# Reading the acceptor density from trial band profiles

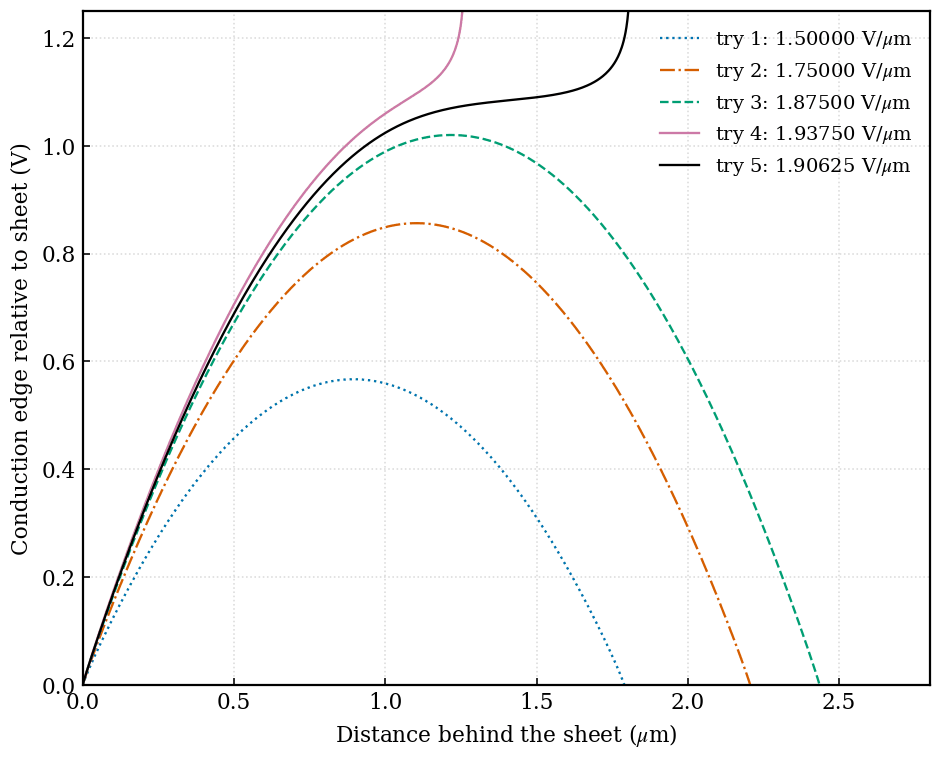

**Question:** These are trial solutions of Poisson's equation for GaAs behind a donor sheet, each labelled with its starting slope. The acceptor density isn't given. Can I recover it from the curves?

**Reply:** Yes, and the failed tries are the useful ones. The physical solution must level off in a neutral interior. The arches never do, but they obey the same equation, so they carry its coefficients.

Use the tops of the blue dotted and orange dash-dotted arches. Holes are negligible there, leaving acceptors and Boltzmann electrons. Integrating Poisson's equation once, from the sheet to a top of height $h$, gives

$$\frac{s^2}{2}=K(h+c),\qquad K=\frac{qN_A}{\varepsilon},\qquad c=\frac{kT}{q}\,\frac{n_s}{N_A}.$$

Here $s$ is the starting slope, $N_A$ the acceptor density and $n_s$ the electron density at the sheet. Subtracting one arch from the other removes the unknown $c$. The tops differ by about 0.29 V, so

$$K=\frac{1.75^2-1.50^2}{2\times0.29}\approx1.40\ \mathrm{V/\mu m^2}.$$

With $q/\varepsilon=1.40$ V nm (relative permittivity 12.9), this means $N_A\approx1.0\times10^{15}\ \mathrm{cm^{-3}}$. An error of 0.01 V in the height difference shifts it by about 3%.

You can check this without the legend. From its top at 1.10 µm to 2.00 µm, the orange curve falls by about 0.57 V. For a parabola, $K=2\times0.57/0.90^2\approx1.41\ \mathrm{V/\mu m^2}$.

Now put the blue arch back into the first equation. Its $s^2/(2K)$ is 0.80 V; subtract the height you read at its top. The remainder is $c$, and dividing it by $kT/q=0.02585$ V gives $n_s/N_A\approx9$. So the missing height also reveals the electrons crowded against the sheet, where they bend the curve strongly over only the first few hundredths of a volt.

Both densities are the model's inputs recovered from its output, not measurements of a sample.